**On the zone average.** Let $\mathbf a_1,\mathbf a_2,\mathbf a_3$ be primitive lattice vectors and $\mathbf b_1,\mathbf b_2,\mathbf b_3$ their reciprocals, with $\mathbf a_i\cdot\mathbf b_j=2\pi\delta_{ij}$. Write $\mathbf k=\sum_i\kappa_i\mathbf b_i$. The integrand $f$ is continuous and has period 1 in each $\kappa_i$, so its Brillouin-zone average is

$$\bar f=\int_{[0,1]^3}f\,d^3\kappa .$$

A uniform mesh consists of the $N=n_1n_2n_3$ points $\kappa_i=(j_i+s_i)/n_i$, with $j_i=0,\dots,n_i-1$ and fixed offsets $s_i$, continued periodically. In the grid coordinates $u_i=n_i\kappa_i-s_i$ the mesh points are integer triples, the subcells are unit cubes and the zone has volume $N$. The change of coordinates is affine. It preserves volume ratios and turns linear functions into linear functions, so the results for cubes carry over to oblique subcells.

**On "filled".** The linear tetrahedron method replaces both the band energy and $f$, within each tetrahedron, by the linear functions that match the four corner values. It then integrates the interpolated $f$ over the region where the interpolated energy is below the Fermi energy $E_F$. We assume that the band lies below $E_F$ at every $\mathbf k$. The interpolated energy is a mean of corner energies with non-negative weights, so it too lies below $E_F$. Every tetrahedron therefore counts in full, and the integration weights are fixed by the geometry.

**On "six equal tetrahedra".** Put the origin at a corner of a subcell, so that $0\le u_i\le1$. Three coordinates can be ordered in $3!=6$ ways, and each ordering defines a region such as

$$1\ge u_1\ge u_2\ge u_3\ge0 .$$

This region is the tetrahedron with corners $(0,0,0)$, $(1,0,0)$, $(1,1,0)$, $(1,1,1)$. Every point of the cube has some ordering, and a point with two orderings lies on a common boundary, so the six tetrahedra fill the cube without overlap. Permuting the coordinates preserves volume and carries them into one another, so each has volume $1/6$. The corners of each form a path from $(0,0,0)$ to $(1,1,1)$ that raises one coordinate at a time. All six thus share that body diagonal.

**On the share of one corner.** Let $f_0,\dots,f_3$ be the values at the four corners in the order just listed. The linear interpolant is

$$f_{\rm lin}=f_0(1-u_1)+f_1(u_1-u_2)+f_2(u_2-u_3)+f_3u_3 ,$$

as substitution of the corners shows. Integration over $u_3$ from 0 to $u_2$, over $u_2$ from 0 to $u_1$ and over $u_1$ from 0 to 1 gives $1/6$, $1/8$, $1/12$ and $1/24$ for the integrands $1$, $u_1$, $u_2$ and $u_3$. Each of the four coefficients in $f_{\rm lin}$ therefore integrates to $1/24$:

$$\int f_{\rm lin}\,d^3u=\frac{f_0+f_1+f_2+f_3}{24}. \tag{1}$$

Each corner receives a quarter of the volume. After division by the zone volume $N$, a mesh point that is a corner of $c$ tetrahedra has weight $c/(24N)$.

**On the number 24.** The corners of one subcell are not treated alike. A corner with $d$ coordinates equal to 1 lies on those paths that raise these $d$ coordinates first and the others afterwards, and there are $d!\,(3-d)!$ such paths. The two ends of the diagonal belong to six tetrahedra each, and the other six corners to two each.

Now let every subcell be cut about the same diagonal. A mesh point is a corner of eight subcells and occupies each of the eight corner positions once. Periodicity makes this true on the zone boundary as well, with periodic copies counted as the same point. Hence $c=2\cdot6+6\cdot2=24$ for every point, and the tetrahedron rule becomes

$$Q[f]=\frac1N\sum_{\mathbf k\in\text{mesh}}f(\mathbf k). \tag{2}$$

Any of the four body diagonals serves, since reversing a $\mathbf b_i$ together with the sign of $s_i$ exchanges them and leaves the mesh unchanged as a set. The choice must not be altered at will from cell to cell, however. If all $n_i\ge2$, turning the diagonal in a single subcell lowers two counts from 24 to 20 and raises two others to 28.

**On a second way to count.** The common-diagonal division is produced by the planes on which some $u_i$ or some $u_i-u_j$ is an integer. Let $\delta_1,\delta_2,\delta_3$ be a small displacement from a mesh point. The planes through that point are $\delta_i=0$ and $\delta_i=\delta_j$. They divide its neighbourhood according to the order of the four numbers $\delta_1,\delta_2,\delta_3,0$. The tetrahedra meeting there thus correspond one to one to the $4!=24$ orderings, and a wall along one of these planes selects a subset of the orderings.

**On "integrates plane waves exactly".** For a lattice vector $\mathbf R=\sum_i\nu_i\mathbf a_i$ one has $\mathbf k\cdot\mathbf R=2\pi\sum_i\nu_i\kappa_i$. The true average of $e^{i\mathbf k\cdot\mathbf R}$ is 1 for $\mathbf R=0$ and 0 otherwise. The sum (2) factorises into three geometric series,

$$Q[e^{i\mathbf k\cdot\mathbf R}]=\prod_{i=1}^3\left[\frac{e^{2\pi i\nu_is_i/n_i}}{n_i}\sum_{j=0}^{n_i-1}e^{2\pi i\nu_ij/n_i}\right].$$

The ratio of each series is an $n_i$-th root of unity. The series vanishes unless this ratio is 1, that is, unless $\nu_i=l_in_i$ with integer $l_i$. The vectors $\sum_il_in_i\mathbf a_i$ form the mesh superlattice. The rule gives the correct value 0 for every $\mathbf R$ outside the superlattice and the correct value 1 for $\mathbf R=0$. On the other superlattice vectors it gives a phase factor in place of 0. For an absolutely convergent series $f=\sum_{\mathbf R}f_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}$ the error is therefore

$$Q[f]-\bar f=\sum_{(l_1,l_2,l_3)\ne0}f_{\sum_il_in_i\mathbf a_i}\;e^{2\pi i\sum_il_is_i}. \tag{3}$$

**On the rate of convergence.** Suppose that $f$ is analytic and bounded by $M$ for $|\mathrm{Im}\,\kappa_i|\le\eta/2\pi$, with $\eta>0$. In the integral for $f_{\mathbf R}$, shift each $\kappa_i$ by $\eta/2\pi$ in the imaginary direction in which the exponential decays. Cauchy's theorem permits the shift, and the end pieces cancel by periodicity. This gives $|f_{\mathbf R}|\le Me^{-\eta(|\nu_1|+|\nu_2|+|\nu_3|)}$. With $n_i=n$ and $\sum_le^{-\eta n|l|}=\coth(\eta n/2)$, equation (3) yields

$$|Q[f]-\bar f|\le M\left[\coth^3(\eta n/2)-1\right]\sim6Me^{-\eta n}\qquad(n\to\infty). \tag{4}$$

Because the weights are the same for all filled bands, this bound may be applied to their sum. Let $H(\mathbf k)$ be a finite Hermitian matrix, periodic and analytic in $\mathbf k$, with $E_F$ in a gap throughout the zone. The sum of the filled eigenvalues is

$$f(\mathbf k)=\frac1{2\pi i}\oint\zeta\,\mathrm{tr}\,[\zeta-H(\mathbf k)]^{-1}\,d\zeta ,$$

where one fixed anticlockwise contour encloses the filled eigenvalues and no others. The inverse exists for all $\zeta$ on the contour and all real $\mathbf k$. Both ranges are compact, so it stays analytic in a strip of complex $\mathbf k$. Thus (4) holds for the band sum even if filled bands touch one another.

**On "the irreducible wedge".** To compare (2) with a direct filling, take the face-centred cubic lattice with cube edge $a$, and write $\mathbf k=(2\pi/a)(x,y,z)$. In these units the $\mathbf b_i$ are $(-1,1,1)$, $(1,-1,1)$ and $(1,1,-1)$, and the zone has volume 4. Choose $s_i=0$ and an even $n_i=n=2m$. The mesh then consists of the integer triples of equal parity, divided by $n$. Assume that $f$ is unchanged by the 48 permutations and sign changes of $x,y,z$.

These operations, together with the period 2 along each axis, bring any point into the region $D$ given by $1\ge x\ge y\ge z\ge0$. The reciprocal lattice vector $(1,1,1)$ supplies the further symmetry

$$C:\ (x,y,z)\mapsto(1-z,\,1-y,\,1-x),$$

which maps $D$ onto itself and exchanges the two sides of the plane $x+z=1$. We may therefore take as the irreducible wedge

$$W:\quad x\ge y\ge z\ge0,\qquad x+z\le1 .$$

It is a tetrahedron with corners $\Gamma=(0,0,0)$, $X=(1,0,0)$, $X'=(1,1,0)$ and $L=(\tfrac12,\tfrac12,\tfrac12)$. Its volume is $1/12$, which is $1/48$ of the zone. Since $C$ maps $X$ to $X'$, we have $f(X)=f(X')$.

**On folding the mesh sum into the wedge.** The periodic cube of side 2 holds two zones and $2N$ mesh points. A point of $D$ has $\mu$ distinct images in this cube. Here $\mu$ is the number of distinct arrangements of its coordinates, multiplied by 2 for each coordinate strictly between 0 and 1; a sign change does nothing to 0 and, modulo 2, nothing to 1. Thus $Q[f]=\sum_D\mu f/(2N)$.

The map $C$ preserves both the mesh and $\mu$. It pairs each point of $W$ off the plane $x+z=1$ with a point of $D$ outside $W$. Consequently

$$Q[f]=\frac2N\sum_{\mathbf k\in W}c^*f,\qquad c^*=\begin{cases}\mu/2,&x+z<1,\\ \mu/4,&x+z=1.\end{cases} \tag{5}$$

This step merely collects equal terms of (2). It requires no symmetry of the tetrahedra.

**On filling the wedge directly.** Introduce coordinates $p,q,r$ by

$$(x,y,z)=\frac1n(2p-r,\;2q-r,\;r).$$

Integer triples $(p,q,r)$ give precisely the mesh points, and $W$ becomes $m\ge p\ge q\ge r\ge0$. Cut this region by the planes on which $p$, $q$, $r$ or one of their differences is an integer. Its four walls are among these planes, and its volume in the new coordinates is $m^3/6$, so it is filled by $m^3$ equal tetrahedra. The whole zone then contains $48m^3=6N$ of them. The mesh points, the number of tetrahedra and their volume all agree with those of the common-diagonal division.

By (1), each tetrahedron gives each of its corners the fraction $1/(4m^3)=2/N$ of the wedge. If $c$ now counts the tetrahedra of $W$ at a point, the wedge rule is

$$Q_W[f]=\frac2N\sum_{\mathbf k\in W}c\,f. \tag{6}$$

The counting by orderings gives $c$, with the $\delta_i$ now being displacements in $p,q,r$. The walls $x+z=1$, $x=y$, $y=z$ and $z=0$ impose, in turn,

$$0\ge\delta_1,\qquad\delta_1\ge\delta_2,\qquad\delta_2\ge\delta_3,\qquad\delta_3\ge0 .$$

On a face, one condition keeps 12 of the 24 orderings. On an edge, two conditions act. If they share one of the four numbers, they fix the order of three and keep $24/6=4$ orderings. If they share none, as on $XL$ and $\Gamma X'$, they keep $24/4=6$. At a corner, three conditions fix the whole order and keep one. In the table, faces exclude their edges and edges exclude their ends.

| Position in $W$ | $\mu$ | Folded mesh, $c^*$ | Direct filling, $c$ |
|---|---|---|---|
| interior | 48 | 24 | 24 |
| faces $x=y$, $y=z$, $z=0$ | 24 | 12 | 12 |
| face $x+z=1$ | 48 | 12 | 12 |
| edge $\Gamma L$ | 8 | 4 | 4 |
| edge $\Gamma X'$ | 12 | 6 | 6 |
| edge $XL$ | 24 | 6 | 6 |
| edge $\Gamma X$ | 6 | 3 | 4 |
| edge $XX'$ | 12 | 3 | 4 |
| edge $X'L$ | 24 | 6 | 4 |
| $\Gamma$ | 1 | 1/2 | 1 |
| $X$ and $X'$, each | 3 | 3/4 | 1 |
| $L$ | 8 | 2 | 1 |

The difference between $c$ and $c^*$ is the Kleinman misweighting of this filling. The point $\Gamma$ gets twice its mesh weight and $L$ gets half, however fine the mesh.

**On the size of the misweighting.** Parametrise an edge $PP'$ linearly by $0\le t\le1$. Its mesh points lie at $t=j/m$. Define the trapezoidal mean

$$T_{PP'}=\frac1m\left[\tfrac12f(P)+\sum_{j=1}^{m-1}f(t=j/m)+\tfrac12f(P')\right].$$

The differences $c-c^*$ are $+1$ along $\Gamma X$, $+1$ along $XX'$ and $-2$ along $X'L$. These are also the coefficients of the inner edge points in $m(T_{\Gamma X}+T_{XX'}-2T_{X'L})$. The end terms of that combination are $\tfrac12f(\Gamma)+f(X)-\tfrac12f(X')-f(L)$. Since $f(X)=f(X')$, they equal the corner differences in the table, $\tfrac12f(\Gamma)+\tfrac14f(X)+\tfrac14f(X')-f(L)$. Subtracting (5) from (6) and using $2m/N=1/n^2$ gives the identity

$$Q_W[f]-Q[f]=\frac{T_{\Gamma X}+T_{XX'}-2T_{X'L}}{n^2}. \tag{7}$$

As $n$ grows, each $T$ tends to the mean $\langle f\rangle$ along its edge, being a Riemann sum of a continuous function. For analytic $f$, equation (4) makes $n^2(Q[f]-\bar f)$ tend to zero. Therefore

$$\lim_{n\to\infty}n^2\left(Q_W[f]-\bar f\right)=A=\langle f\rangle_{\Gamma X}+\langle f\rangle_{XX'}-2\langle f\rangle_{X'L}. \tag{8}$$

Whenever $A\ne0$, the wedge rule converges algebraically, as $n^{-2}=N^{-2/3}$. The power arises because a number of points of order $n$ carry weight errors of order $n^{-3}$.

**On whether symmetry makes $A$ vanish.** Take

$$g=\cos\pi x\cos\pi y+\cos\pi y\cos\pi z+\cos\pi z\cos\pi x ,$$

which is a quarter of the sum of $e^{i\mathbf k\cdot\mathbf R}$ over the twelve nearest-neighbour vectors and has the full cubic symmetry. These shortest vectors lie outside the superlattice for $n\ge2$, so $Q[g]=\bar g=0$. On the edges $(t,0,0)$, $(1,t,0)$ and $(1-t/2,\,1-t/2,\,t/2)$, the function equals $1+2\cos\pi t$, $-1$ and $-(1+\cos\pi t)/2$. The trapezoidal mean of $\cos\pi t$ vanishes by antisymmetry about $t=1/2$. The three means are thus $1$, $-1$ and $-1/2$, and (7) gives

$$Q_W[g]=\frac1{n^2}.$$

The direct filling misses this average at every even $n$.

**On removing the misweighting.** Divide the whole periodic zone about one diagonal, assign the weights, and afterwards collect symmetry-equivalent points. The result is (5). It needs $f$ at the same points as (6), and it restores the plane-wave property (3) and, for analytic $f$, the exponential bound (4).

**On the filled oxygen p bands of MgO.** Take a model of the rock-salt crystal with three orthonormal p orbitals on each oxygen, at energy zero, and one s orbital on each magnesium, orthogonal to them, at energy $\Delta$. The single hopping element is $\pm\beta$, between an s orbital and a p orbital that points along the bond to it. The neighbours lie at $\pm a/2$ along the axes, so the s orbital couples to $p_x$ through $2i\beta\sin\pi x$, and likewise for $y$ and $z$.

Put $S=\sin^2\pi x+\sin^2\pi y+\sin^2\pi z$. One combination of p orbitals couples with strength $2\beta\sqrt S$, and the two orthogonal to it stay at zero energy. The remaining $2\times2$ problem has eigenvalues $\Delta/2\pm\sqrt{\Delta^2/4+4\beta^2S}$. The gap at $\Gamma$ is $\Delta$, and the three filled bands sum to

$$f=\frac\Delta2\left(1-\sqrt{1+\lambda S}\right),\qquad\lambda=\frac{16\beta^2}{\Delta^2}.$$

This function has the required symmetry, and it is analytic in a strip because the radicand is at least 1 for real $\mathbf k$. We set $\Delta$ = 7.83 eV, the compiled gap of MgO at $\Gamma$ (listed by Miglio, 2020), and assume $\beta$ = 2 eV, which gives $\lambda$ = 1.04. The results below belong to this model.

A reference value independent of any mesh follows from $\sqrt B=(2/\sqrt\pi)\int_0^\infty Be^{-Bw^2}dw$ with $B=1+\lambda S$. With $\xi=\lambda w^2/2$, the averages of $e^{-2\xi\sin^2\pi x}$ and $\sin^2\pi x\,e^{-2\xi\sin^2\pi x}$ are $e^{-\xi}I_0$ and $e^{-\xi}(I_0-I_1)/2$, where $I_0$ and $I_1$ are modified Bessel functions of argument $\xi$. The three coordinates separate, and

$$\bar f=\frac\Delta2\left\{1-\frac2{\sqrt\pi}\int_0^\infty e^{-w^2-3\xi}I_0^2\left[I_0+\frac{3\lambda}2(I_0-I_1)\right]dw\right\}.$$

The band energy per primitive cell and spin direction is $\bar f$ = −2.3048 eV.

On both $\Gamma X$ and $XX'$ one has $S=\sin^2\pi t$, and on $X'L$ one has $S=3\sin^2(\pi t/2)$. With the elliptic integral $E(\rho)=\int_0^{\pi/2}\sqrt{1-\rho\sin^2\theta}\,d\theta$, equation (8) becomes

$$A=\frac{2\Delta}\pi\left[E(-3\lambda)-E(-\lambda)\right].$$

This is positive for any $\beta\ne0$, and here $A$ = 2.633 eV. Equations (2) and (7) give the following errors.

| $n$ | $Q-\bar f$ (meV) | $Q_W-\bar f$ (meV) | $n^2(Q_W-\bar f)$ (eV) |
|---|---|---|---|
| 2 | 283 | 1294 | 5.176 |
| 4 | 2.83 | 171 | 2.741 |
| 6 | 0.0661 | 73.4 | 2.641 |
| 8 | 0.00221 | 41.2 | 2.634 |
| 10 | 9.0 × 10⁻⁵ | 26.3 | 2.633 |

The last column approaches $A$, as (8) requires. For each $n$ the two rules use the same band energies and differ in the weights on three edges of the wedge, ends included. In this model the common-diagonal rule at $n=4$ is already closer to $\bar f$ than the direct filling at $n=10$.

The error of the common-diagonal rule falls almost along a straight line on the logarithmic scale, in keeping with the exponential bound (4), while that of the direct filling bends away and follows $A/n^2$ closely from $n=4$ on. Both errors are plotted against $n$ for the MgO model with $\Delta$ = 7.83 eV and $\beta$ = 2 eV.

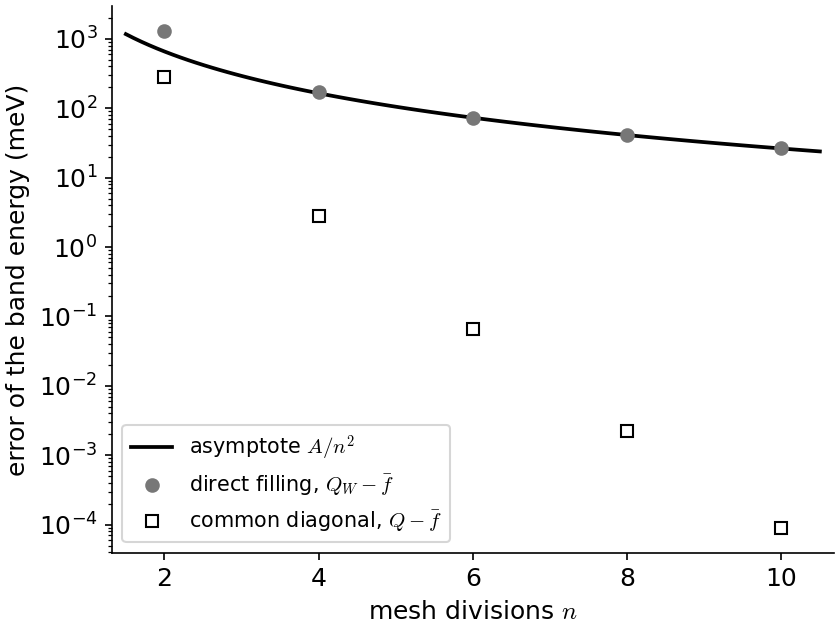

